# Matthews–Blakeslee critical thickness of a strained film

A strained film relaxes when a dislocation that threads it glides sideways and leaves a line of misfit dislocation in the interface. The film stress drives this glide, and the energy of the new line opposes it. The critical thickness $h_c$ is the thickness at which the two effects balance.

## Premises and conventions

1. A film of thickness $h$ lies coherently on a relaxed substrate of unlimited depth. Both extend without limit in the plane. The top surface of the film is free of traction.
2. Film and substrate are linear elastic and isotropic, with the same shear modulus $G$ and Poisson ratio $\nu$, where $G>0$ and $0<\nu<1/2$.
3. With relaxed lattice parameters $a_f$ of the film and $a_s$ of the substrate, the misfit is
$$f=\frac{a_s-a_f}{a_f}.$$
Positive $f$ means a film in tension. The derivation takes $f>0$; the case $f<0$ follows from a change of signs.
4. The axis $z$ is the outward film normal. The misfit dislocation runs along $y$ in the interface, and $x$ lies in the interface perpendicular to the line. The Burgers vector $\mathbf b$ has length $b$. Its angle with the line is $A$ and its angle with the $x$ axis is $B$, so that
$$b_y=b\cos A,\qquad b_x=b\cos B .$$
5. One threading segment runs from the end of the misfit line to the free surface. It glides without changing its shape. The film holds no other dislocation, so its strain is the full misfit $f$.
6. The self-energy of the misfit line per unit length is taken as the strain energy of a straight dislocation in an infinite body between the radii $r_0=b/\mathrm e$ and $h$, where $\mathrm e$ is the base of natural logarithms. The outer radius represents the free surface at distance $h$, and the inner radius represents the core. The model is used for $h>b$.

## Stress in the coherent film

The in-plane strains are $\varepsilon_{xx}=\varepsilon_{yy}=f$. The free surface gives $\sigma_{zz}=0$, and symmetry gives $\sigma_{xx}=\sigma_{yy}=\sigma$. Hooke's law for an isotropic body, with Young's modulus $2G(1+\nu)$, then reads
$$f=\frac{\sigma-\nu\sigma}{2G(1+\nu)},$$
and therefore
$$\sigma=\frac{2G(1+\nu)}{1-\nu}\,f .$$
The relaxed substrate carries no misfit stress.

## Energy released per length of misfit line

Let $\sigma^{m}_{ij}$ be the misfit stress, and let $u^{d}_i$ and $\varepsilon^{d}_{ij}$ be the displacement and elastic strain of the dislocation. Elastic energy is quadratic in the strain. The energy of the combined state is thus the sum of the two self-energies and the cross term
$$E_{\rm int}=\int \sigma^{m}_{ij}\,\varepsilon^{d}_{ij}\,dV .$$

The dislocation is made by a cut along the strip $S$ of its slip plane that reaches from the interface line to the free surface. The unit normal $\mathbf n$ of $S$ points from its minus side to its plus side, with $n_x>0$. Because the slip plane contains the line, $n_y=0$. The displacement jumps by
$$\mathbf u^{+}-\mathbf u^{-}=\mathbf b .$$

The misfit stress is uniform in the film, so $\partial_j\sigma^m_{ij}=0$ there, and the divergence theorem turns $E_{\rm int}$ into integrals over the boundary of the cut film:

- The top surface and the interface contribute nothing, because $\sigma^m_{iz}=0$.
- Two cross-sections at different $y$ have equal displacements and opposite outward normals, so they cancel.
- The faces at large $|x|$ contribute nothing. By Volterra's formula, a jump over a strip of finite width acts as a distribution of force dipoles, whose displacement in two dimensions falls as the inverse distance.
- On the cut, the outward normal is $+\mathbf n$ for the material on the minus side and $-\mathbf n$ for the material on the plus side.

What remains, per unit length of line, is
$$E_{\rm int}=\int_S \sigma^m_{ij}n_j\,(u_i^- -u_i^+)\,ds=-\int_S\sigma\, n_x b_x\,ds .$$

The slip plane rises by $n_x$ per unit distance along its slope, because the unit vector up the slope is $(-n_z,0,n_x)$. The strip width is therefore $h/n_x$, and the inclination of the slip plane cancels:
$$E_{\rm int}=-\sigma n_x b_x\,\frac{h}{n_x}=-\sigma h b\cos B .$$

For $\sigma>0$ the energy falls if $b_x>0$. This sign of $\mathbf b$ is chosen, so $\cos B>0$. When the threading segment advances by $dL$, the straight misfit line grows by $dL$ and the released energy is $F_m\,dL$, with the misfit force
$$F_m=\sigma h b\cos B=\frac{2G(1+\nu)}{1-\nu}\,f\,h\,b\cos B .$$

For a film in compression, $\sigma$ and the relieving component $b_x$ both change sign. Their product is unchanged, so the results below hold with $|f|$ in place of $f$ and with $|\cos B|$ in place of $\cos B$.

## Self-energy of the misfit line

Split the Burgers vector into a screw part $b_s=b\cos A$ along the line and an edge part $b_e=b\sin A$ perpendicular to it. Use polar coordinates $(r,\theta)$ around the line, with $\theta$ measured from the direction of the edge part.

**Edge part.** The Volterra solution in plane strain has the stresses
$$\sigma_{rr}=\sigma_{\theta\theta}=-\frac{D\sin\theta}{r},\qquad \sigma_{r\theta}=\frac{D\cos\theta}{r},$$
which satisfy the equilibrium equations. Its displacements are
$$u_r=\frac{D}{2G}\left[2(1-\nu)\theta\cos\theta-(1-2\nu)\sin\theta\ln\frac r{r_0}\right],$$
$$u_\theta=-\frac{D}{2G}\left[(1-2\nu)\cos\theta\ln\frac r{r_0}+2(1-\nu)\theta\sin\theta+\cos\theta\right].$$
Differentiation gives
$$\varepsilon_{rr}=\varepsilon_{\theta\theta}=\frac{(1-2\nu)\sigma_{rr}}{2G},\qquad 2\varepsilon_{r\theta}=\frac{\sigma_{r\theta}}{G},$$
in agreement with Hooke's law for zero strain along the line, $\varepsilon^{d}_{yy}=0$. On a circuit from $\theta=0$ to $\theta=2\pi$, $u_r$ grows by $2\pi(1-\nu)D/G$ and $u_\theta$ returns to its value. Setting this growth equal to $b_e$ fixes
$$D=\frac{Gb_e}{2\pi(1-\nu)} .$$

The energy density in plane strain is
$$w_e=\frac{1}{4G}\left[\sigma_{rr}^2+\sigma_{\theta\theta}^2-\nu(\sigma_{rr}+\sigma_{\theta\theta})^2+2\sigma_{r\theta}^2\right]
=\frac{D^2}{2Gr^2}\left(1-2\nu\sin^2\theta\right).$$
The integral of the bracket over $\theta$ is $2\pi(1-\nu)$. Hence
$$E_e=\int_{r_0}^{h}\!\int_0^{2\pi}w_e\,r\,d\theta\,dr
=\frac{\pi(1-\nu)D^2}{G}\ln\frac h{r_0}
=\frac{Gb_e^2}{4\pi(1-\nu)}\ln\frac h{r_0}.$$

**Screw part.** The displacement $b_s\theta/(2\pi)$ along the line gives the stress $Gb_s/(2\pi r)$ on the axial shear component. The energy density is
$$w_s=\frac{1}{2G}\left(\frac{Gb_s}{2\pi r}\right)^2=\frac{Gb_s^2}{8\pi^2r^2},$$
and integration over the same annulus yields
$$E_s=\frac{Gb_s^2}{4\pi}\ln\frac h{r_0}.$$

**Mixed line.** The axial shear of the screw part is absent from the strain of the edge part, so the cross term in the energy density is zero. The two energies add:
$$E_l=\frac{Gb^2}{4\pi}\left(\cos^2A+\frac{\sin^2A}{1-\nu}\right)\ln\frac h{r_0}
=\frac{Gb^2(1-\nu\cos^2A)}{4\pi(1-\nu)}\ln\frac h{r_0}.$$
With $r_0=b/\mathrm e$, the logarithm is $\ln(h/b)+1$. An advance $dL$ of the threading segment costs $E_l\,dL$, so the line tension that resists the advance is
$$F_l=\frac{Gb^2(1-\nu\cos^2A)}{4\pi(1-\nu)}\left[\ln\frac hb+1\right].$$

## Force balance

The total energy changes by $dE=(F_l-F_m)\,dL$. At the critical thickness $F_m=F_l$:
$$\frac{2G(1+\nu)}{1-\nu}\,f\,h_c\,b\cos B=\frac{Gb^2(1-\nu\cos^2A)}{4\pi(1-\nu)}\left[\ln\frac{h_c}b+1\right].$$
The factor $Gb/(1-\nu)$ cancels. Division by $2f(1+\nu)\cos B$ gives the Matthews–Blakeslee result
$$\boxed{\,h_c=\frac{b\,(1-\nu\cos^2A)}{8\pi f(1+\nu)\cos B}\left[\ln\frac{h_c}{b}+1\right]\,}$$

## Existence and choice of the root

The equation is implicit in $h_c$. Define
$$\xi=\frac hb,\qquad \kappa=\frac{1-\nu\cos^2A}{8\pi f(1+\nu)\cos B},\qquad g(\xi)=\xi-\kappa(\ln\xi+1).$$
The expressions for the forces give
$$F_m-F_l=\sigma b^2\cos B\;g(\xi),$$
so the sign of $g$ decides whether the segment advances. The derivative is $g'(\xi)=1-\kappa/\xi$.

**Case $\kappa>1$.** At $\xi=1$ the value is $g=1-\kappa<0$. The function falls until $\xi=\kappa$, where it equals $-\kappa\ln\kappa<0$, and then rises without bound. There is one root $\xi_c$ in $\xi>1$, and it satisfies $\xi_c>\kappa$. For $b<h<h_c$ the line tension exceeds the misfit force and an advance would raise the energy. For $h>h_c$ the misfit force wins and the segment lays down misfit line.

**Case $\kappa\le1$.** Here $g(1)\ge0$ and $g'>0$ for $\xi>1$. The misfit force exceeds the line tension at every $h>b$, and the model gives no critical thickness in its domain.

## Dependence on misfit

At fixed $b$, $\nu$, $A$ and $B$, the product $\kappa f$ is constant. The root obeys $\kappa=\xi_c/(\ln\xi_c+1)$, and logarithmic differentiation gives
$$\frac{d\ln\kappa}{d\ln\xi_c}=1-\frac{1}{\ln\xi_c+1}=\frac{\ln\xi_c}{\ln\xi_c+1}.$$
Since $d\ln\kappa=-d\ln f$,
$$\frac{d\ln h_c}{d\ln f}=-\left[1+\frac1{\ln(h_c/b)}\right].$$
The critical thickness thus falls faster than $1/f$ when the misfit grows, because a thinner film also has a smaller line tension.

## Illustration: tensile silicon on relaxed silicon–germanium

Consider a silicon channel layer on a relaxed (001) buffer of Si$_{1-c}$Ge$_c$ with $c=$ 0.3. The lattice data are those of a model: an assumed silicon lattice parameter $a=$ 0.54 nm, and an assumed buffer lattice parameter $a(1+\delta c)$ with $\delta=$ 0.04. The misfit is then $f=\delta c=$ 0.012, and the film is in tension.

**Geometry.** Take the line along $[110]$, the $x$ axis along $[1\bar10]$, the slip plane $(1\bar11)$ and the Burgers vector $\mathbf b=\tfrac a2[0\bar1\bar1]$. The scalar product of $[1\bar11]$ with $[110]$ is zero, and so is that with $[0\bar1\bar1]$, so the slip plane contains both the line and $\mathbf b$. The length is $b=a/\sqrt2=$ 0.382 nm. Projection of $\mathbf b$ gives
$$\cos A=-\frac12,\qquad \cos B=\frac12 .$$

**Elastic constants.** The compiled values for silicon (Oses 2018) are $C_{11}=$ 165.64 GPa, $C_{12}=$ 63.94 GPa and $C_{44}=$ 79.51 GPa. The model replaces the cubic crystal by an isotropic body whose stiffness tensor is the average over all orientations, and it assigns the same constants to the buffer. Rotations leave the sums $C_{iijj}$ and $C_{ijij}$ unchanged, so the average has the same sums as the crystal. With the Lamé constant $\lambda$ of the isotropic body, these two conditions are
$$9\lambda+6G=3C_{11}+6C_{12},\qquad 3\lambda+12G=3C_{11}+6C_{44}.$$
Their solution is
$$G=\frac{C_{11}-C_{12}+3C_{44}}5,\qquad \lambda=\frac{C_{11}+4C_{12}-2C_{44}}5,\qquad \nu=\frac{\lambda}{2(\lambda+G)} .$$
The numbers are $G=$ 68.0 GPa and $\nu=$ 0.218. The film stress is $\sigma=$ 2.54 GPa.

**Critical thickness.** With $\cos^2A=1/4$ and $\cos B=1/2$,
$$\kappa=\frac{1-\nu/4}{4\pi f(1+\nu)} .$$
This gives $\kappa=$ 5.15, which exceeds 1, so the root exists. Solving $\xi=\kappa(\ln\xi+1)$ on the branch $\xi>\kappa$ yields $\xi_c=$ 20.8 and
$$h_c=b\,\xi_c .$$
The critical thickness of the model layer is **7.93 nm**.

The forces at three thicknesses confirm the direction of the balance:

| Thickness | $h$ (nm) | $F_m$ (eV/nm) | $F_l$ (eV/nm) |
|---|---:|---:|---:|
| $h_c/2$ | 3.97 | 12.0 | 19.9 |
| $h_c$ | 7.93 | 24.0 | 24.0 |
| $2h_c$ | 15.9 | 48.0 | 28.2 |

At half the critical thickness the line tension holds the threading segment back. At twice the critical thickness the misfit force drives it forward. The local exponent $d\ln h_c/d\ln f$ is −1.33. These values belong to the isotropic model with the assumed lattice data.

The curve of critical thickness against misfit is steeper than the $1/f$ line throughout, and it steepens further as the misfit grows. Both are drawn with $b=$ 0.382 nm, $\nu=$ 0.218, $\cos A=-\frac12$ and $\cos B=\frac12$ held fixed. The $1/f$ line is scaled to meet the full result at the model layer, $f=$ 0.012.

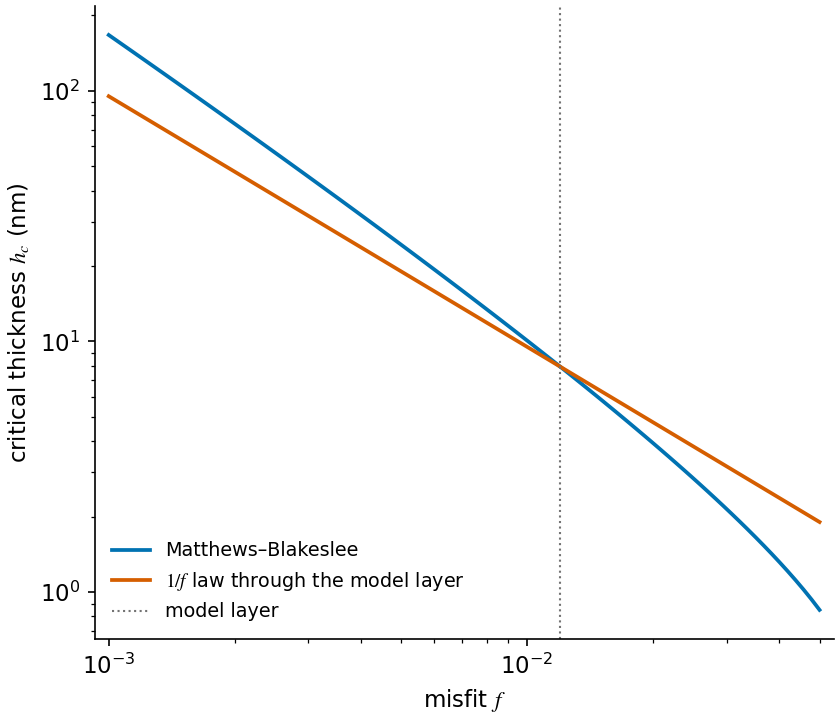

